\section*{Question: does a temperature-dependent activation enthalpy bend the Arrhenius plot?}

I am setting up a self-diffusion model for bcc wiring metals such as Mo and W. The activation enthalpy is meant to rise linearly with temperature, $H(T)=H(T_0)+\Delta c\,(T-T_0)$ with constant $\Delta c$. When I put this into $D=D_0\exp(-H/kT)$ and keep $D_0$ fixed, the plot of $\ln D$ against $1/kT$ comes out as a straight line, and its slope is not $-H(T)$. Where has the curvature gone? What is the right formula for $\ln D$, and what are its local slope and curvature? A worked case between 1200 K and 2400 K would help.

\section*{Answer}

The curvature was lost when $D_0$ was held fixed. The prefactor contains the activation entropy $S$, and at constant pressure $S$ must vary whenever $H$ does, because $dH/dT=T\,dS/dT$. With both variations included,
\begin{equation}
\ln D=\ln D_0(T_0)-\frac{H(T_0)}{kT}+\frac{\Delta c}{k}\left[\ln\frac{T}{T_0}+\frac{T_0}{T}-1\right].
\label{eq:main}
\end{equation}
Against $1/kT$ this curve has the local slope $-H(T)$ and the curvature $kT^2\Delta c$. The derivation follows.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The crystal is bcc with one kind of atom, and the pressure is fixed. All temperature derivatives below are taken at that pressure.
\item Tracer atoms move by nearest-neighbour exchange with single vacancies. The vacancies are dilute, do not interact and are in thermal equilibrium. A tracer atom jumps at the same rate as a host atom.
\item The lattice parameter $a$, the correlation factor $f$ and the frequency $\nu$ in the jump rate are taken as independent of temperature.
\item $k$ is Boltzmann's constant, energies are per atomic event, and $\beta=1/kT$. The symbol $\ln D$ means the logarithm of the numerical value of $D$ in a fixed unit. ``Slope'' and ``curvature'' mean the first and second derivatives of $\ln D$ with respect to $\beta$.
\item From Section 4 onward, $\Delta c$ is constant over the temperature interval considered, and $T_0$ is a reference temperature in that interval.
\end{itemize}

\subsection*{2. From the jump rate to $\ln D$}

In a cubic crystal, an atom that makes $\Gamma$ jumps per unit time, each of length $r$, has the tracer diffusivity $D=f\,\Gamma r^2/6$. The factor $f$ accounts for the correlation between successive jump directions.

A bcc atom has 8 nearest neighbours at the distance $r=\sqrt3\,a/2$. Each neighbouring site is vacant with probability $c_v$, and an exchange with a vacancy there occurs at the rate $w$. Hence $\Gamma=8c_vw$, and
\begin{equation}
D=\frac{f}{6}\,8c_vw\,\frac{3a^2}{4}=f a^2c_vw .
\label{eq:jump}
\end{equation}

For dilute vacancies in equilibrium, $c_v=\exp(-G_f/kT)$, where $G_f$ is the formation free energy without the configurational part. The jump rate is written as $w=\nu\exp(-G_m/kT)$. Since $\nu$ is a fixed frequency, this equation defines the migration free energy $G_m$, which takes up the whole temperature dependence of $w$.

With $G=G_f+G_m$ and the constant $A=fa^2\nu$, equation \eqref{eq:jump} becomes
\begin{equation}
\ln D=\ln A-\frac{G(T)}{kT}.
\label{eq:lnDG}
\end{equation}

\subsection*{3. Why $H$ and $S$ vary together}

The activation entropy and enthalpy are defined from $G$ by
\begin{equation}
S=-\frac{dG}{dT},\qquad H=G+TS .
\label{eq:defs}
\end{equation}
Differentiating the second definition gives
\begin{equation}
\frac{dH}{dT}=\frac{dG}{dT}+S+T\frac{dS}{dT}=T\frac{dS}{dT}\equiv\Delta c .
\label{eq:dc}
\end{equation}
The first two terms cancel by the definition of $S$. The quantity $\Delta c$ is the activation heat capacity. If it is nonzero, neither $H$ nor $S$ can stay constant.

Equation \eqref{eq:lnDG} also gives the slope before anything is assumed about $\Delta c$. From $T=1/(k\beta)$ one has $dT/d\beta=-kT^2$, so
\begin{equation}
\frac{d\ln D}{d\beta}=-G-\beta\frac{dG}{dT}\frac{dT}{d\beta}
=-G-\beta(-S)(-kT^2)=-(G+TS)=-H(T).
\label{eq:slopegen}
\end{equation}
The step before the last uses $\beta kT^2=T$. A second differentiation gives
\begin{equation}
\frac{d^2\ln D}{d\beta^2}=-\frac{dH}{dT}\frac{dT}{d\beta}=kT^2\,\Delta c .
\label{eq:curvgen}
\end{equation}
These two results hold for a $\Delta c$ that itself depends on temperature, with its local value inserted in \eqref{eq:curvgen}.

\subsection*{4. Integration for constant $\Delta c$}

Let $H_0=H(T_0)$ and $S_0=S(T_0)$. Integrating $dH=\Delta c\,dT$ and $dS=\Delta c\,dT/T$ from $T_0$ to $T$ gives
\begin{equation}
H(T)=H_0+\Delta c\,(T-T_0),\qquad
S(T)=S_0+\Delta c\,\ln\frac{T}{T_0}.
\label{eq:HS}
\end{equation}

Because $G=H-TS$, equation \eqref{eq:lnDG} reads $\ln D=\ln A+S/k-H/kT$. Inserting \eqref{eq:HS},
\begin{equation}
\ln D=\ln A+\frac{S_0}{k}+\frac{\Delta c}{k}\ln\frac{T}{T_0}
-\frac{H_0}{kT}-\frac{\Delta c}{k}\left(1-\frac{T_0}{T}\right).
\label{eq:assembled}
\end{equation}
Define the prefactor at any temperature by $D_0(T)=A\exp[S(T)/k]$. Then the first two terms of \eqref{eq:assembled} are $\ln D_0(T_0)$. Collecting the terms in $\Delta c$ gives equation \eqref{eq:main}.

\subsection*{5. Slope and curvature from the explicit formula}

The general results can be checked on \eqref{eq:main}. With $\beta_0=1/kT_0$, the ratio $T_0/T$ equals $\beta/\beta_0$, so
\begin{equation}
\ln D=\ln D_0(T_0)-\beta H_0+\frac{\Delta c}{k}\left[\frac{\beta}{\beta_0}-1-\ln\frac{\beta}{\beta_0}\right].
\label{eq:beta}
\end{equation}
The first derivative is
\begin{equation}
\frac{d\ln D}{d\beta}=-H_0+\frac{\Delta c}{k}\left(\frac1{\beta_0}-\frac1\beta\right)
=-H_0-\Delta c\,(T-T_0)=-H(T),
\label{eq:slope}
\end{equation}
and the second is
\begin{equation}
\frac{d^2\ln D}{d\beta^2}=\frac{\Delta c}{k\beta^2}=kT^2\,\Delta c .
\label{eq:curv}
\end{equation}
Both agree with Section 3. If the horizontal axis is $1/T$ instead of $1/kT$, the slope is divided by $k$ and the curvature by $k^2$. They become $-H(T)/k$ and $T^2\Delta c/k$.

For $\Delta c>0$ the plot is convex. For positive $H$ it is also steeper at the hot end, since the magnitude of the slope is $H(T)$.

The bracket in \eqref{eq:beta} measures the departure from the tangent at $T_0$. With $u=\beta/\beta_0=T_0/T$ it is $b(u)=u-1-\ln u$. Its derivative $1-1/u$ is negative for $u<1$ and positive for $u>1$, so $b$ has its minimum, zero, at $u=1$. The tangent is the straight Arrhenius law
\begin{equation}
D_{\rm tan}(T)=D_0(T_0)\exp\left(-\frac{H_0}{kT}\right),
\qquad
\frac{D}{D_{\rm tan}}=\exp\left[\frac{\Delta c}{k}\,b\!\left(\frac{T_0}{T}\right)\right].
\label{eq:tangent}
\end{equation}
For $\Delta c>0$ the diffusivity therefore lies above the tangent on both sides of $T_0$. Close to $T_0$ the bracket behaves as $(u-1)^2/2$, so the departure begins quadratically.

\subsection*{6. What happened in your substitution}

With the prefactor frozen at $D_0(T_0)$ and $H$ allowed to vary, the result is
\begin{equation}
\ln D_{\rm frozen}=\ln D_0(T_0)-\frac{H(T)}{kT}
=\ln D_0(T_0)-\frac{\Delta c}{k}-\frac{H_0-\Delta c\,T_0}{kT}.
\label{eq:frozen}
\end{equation}
The part of $H$ proportional to $T$ cancels the $T$ in the denominator and leaves a constant. What remains is a straight line with the slope $-H_e$, where $H_e=H_0-\Delta c\,T_0$ is the linear law for $H$ extrapolated to $T=0$. This is the line you found.

Comparison with \eqref{eq:assembled} shows that the missing term is $(\Delta c/k)\ln(T/T_0)$, which comes from the entropy. Restoring it gives
\begin{equation}
D=D_0(T_0)\,e^{-\Delta c/k}\left(\frac{T}{T_0}\right)^{\Delta c/k}\exp\left(-\frac{H_e}{kT}\right),
\qquad
\frac{D_{\rm frozen}}{D}=\left(\frac{T_0}{T}\right)^{\Delta c/k}.
\label{eq:power}
\end{equation}
A constant activation heat capacity is thus equivalent to a power of $T$ in front of an Arrhenius factor. All the curvature comes from this power, because the other factors contribute a constant and a term linear in $\beta$ to $\ln D$.

The same bookkeeping explains why the slope is $-H(T)$ although $H$ varies. Differentiating $S/k-\beta H$ gives
\begin{equation}
\frac{d\ln D}{d\beta}=\frac1k\frac{dS}{d\beta}-\beta\frac{dH}{d\beta}-H .
\label{eq:cancel}
\end{equation}
Equation \eqref{eq:dc} implies $dS=dH/T=k\beta\,dH$, so the first two terms cancel. Freezing $S$ removes the first term and leaves the second without its partner.

\subsection*{7. The reference temperature is a free choice}

Suppose a second person uses the reference temperature $T_r$. By \eqref{eq:HS} their parameters are
\begin{equation}
H(T_r)=H_0+\Delta c\,(T_r-T_0),\qquad
\ln D_0(T_r)=\ln D_0(T_0)+\frac{\Delta c}{k}\ln\frac{T_r}{T_0}.
\label{eq:newref}
\end{equation}
Put these into \eqref{eq:main} with $T_r$ in place of $T_0$. The logarithms add up to
\begin{equation}
\ln\frac{T_r}{T_0}+\ln\frac{T}{T_r}=\ln\frac{T}{T_0},
\end{equation}
and the terms in $1/T$ that multiply $\Delta c/k$ add up to
\begin{equation}
-\frac{T_r-T_0}{T}+\frac{T_r}{T}=\frac{T_0}{T}.
\end{equation}
The original formula returns. A quoted pair of $D_0$ and $H$ therefore needs its reference temperature stated with it, while $D(T)$ does not depend on that choice.

\subsection*{8. What a slope between two temperatures means}

Diffusivities at two temperatures $T_a<T_b$ define a chord of the plot. Let $\bar H_{ab}$ be minus the slope of this chord. By \eqref{eq:slopegen} it is the average of $H$ over the interval in $\beta$:
\begin{equation}
\bar H_{ab}=\frac{\ln D(T_b)-\ln D(T_a)}{\beta_a-\beta_b}
=\frac{1}{\beta_a-\beta_b}\int_{\beta_b}^{\beta_a}H\,d\beta .
\label{eq:chord}
\end{equation}
Insert $H=H_e+\Delta c/(k\beta)$, which is \eqref{eq:HS} written in $\beta$. The integral of $1/\beta$ is $\ln(\beta_a/\beta_b)=\ln(T_b/T_a)$, and therefore
\begin{equation}
\bar H_{ab}=H_0+\Delta c\,(\bar T_{ab}-T_0),\qquad
\bar T_{ab}=\frac{T_aT_b}{T_b-T_a}\ln\frac{T_b}{T_a}.
\label{eq:Tbar}
\end{equation}
The chord gives the activation enthalpy at the temperature $\bar T_{ab}$. This temperature is the average of $T$ over the interval in $\beta$, so it lies between $T_a$ and $T_b$.

Three temperatures $T_1<T_2<T_3$ give two chords, and subtracting their equations \eqref{eq:Tbar} eliminates $H_0$:
\begin{equation}
\Delta c=\frac{\bar H_{23}-\bar H_{12}}{\bar T_{23}-\bar T_{12}} .
\label{eq:extract}
\end{equation}
The denominator is positive because $\bar T_{12}<T_2<\bar T_{23}$. The prefactor has dropped out, so ratios of diffusivities are sufficient.

\subsection*{9. Numerical illustration: a model bcc metal}

Take a model bcc metal in the role of the Mo or W line. Its assumed parameters are $H_0=$ 4.8 eV at $T_0=$ 1800 K and $\Delta c=$ 4 $k$. The results belong to this model and are not values for Mo or W. The three temperatures are $T_1=$ 1200 K, $T_2=T_0$ and $T_3=$ 2400 K.

Equations \eqref{eq:HS}, \eqref{eq:curv}, \eqref{eq:main} and \eqref{eq:tangent} give, column by column:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $H(T)$ (eV) & $kT^2\Delta c$ (eV$^2$) & $\ln[D(T)/D(T_0)]$ & $D/D_{\rm tan}$\\
\hline
1200 & 4.593 & 0.0428 & -15.09 & 1.46\\
1800 & 4.800 & 0.0962 & 0 & 1\\
2400 & 5.007 & 0.1711 & 7.89 & 1.16
\end{tabular}
\end{center}

The curvature is larger at $T_3$ than at $T_1$, yet the departure from the tangent is larger at $T_1$. Equal steps in $T$ are unequal steps in $1/T$: the cold point has $T_0/T-1=$ 0.50, and the hot point has -0.25.

Your frozen prefactor gives a line with $H_e=$ 4.18 eV at every temperature. By \eqref{eq:power} it multiplies the diffusivity by 5.06 at $T_1$ and by 0.32 at $T_3$.

How does freezing the prefactor change the shape of the Arrhenius plot? The figure shows $\ln(D/D_{\rm tan})$ and $\ln(D_{\rm frozen}/D_{\rm tan})$ against $1/kT$, with $T_0=$ 1800 K and $\Delta c=$ 4 $k$ held fixed. The full result is convex and touches the tangent at $T_0$, whereas the frozen prefactor gives a straight line that crosses the tangent there.

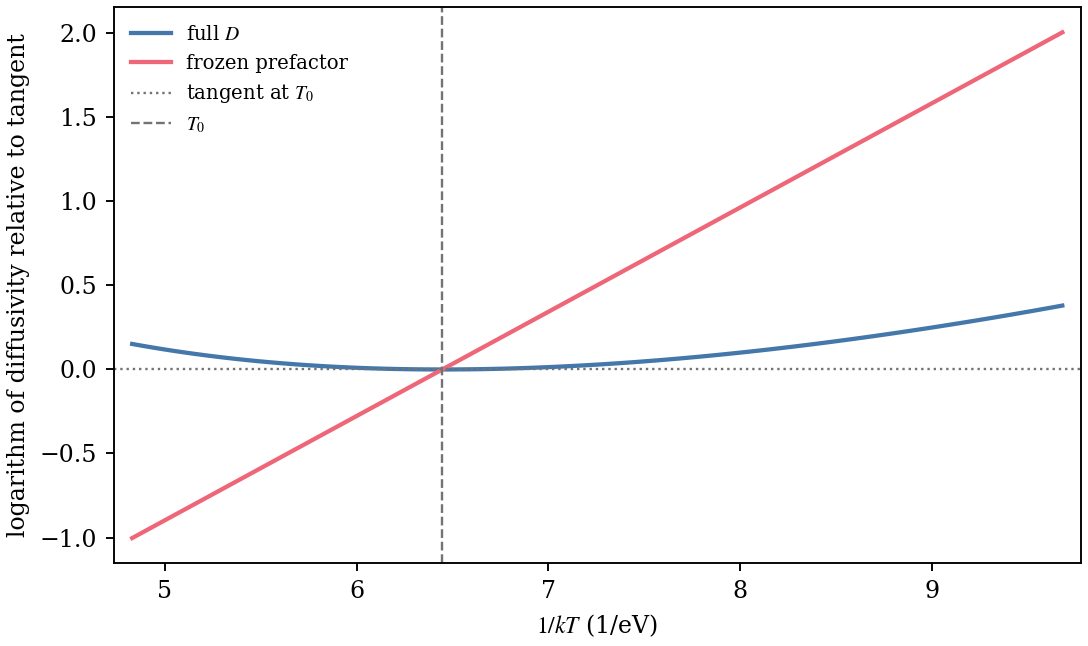

Finally, the logarithms in the table, taken before rounding, give the chord values $\bar H_{12}=$ 4.6827 eV and $\bar H_{23}=$ 4.8935 eV. They belong to $\bar T_{12}=$ 1459.7 K and $\bar T_{23}=$ 2071.3 K. Equation \eqref{eq:extract} then returns $\Delta c=$ 4.00 $k$, the value put into the model.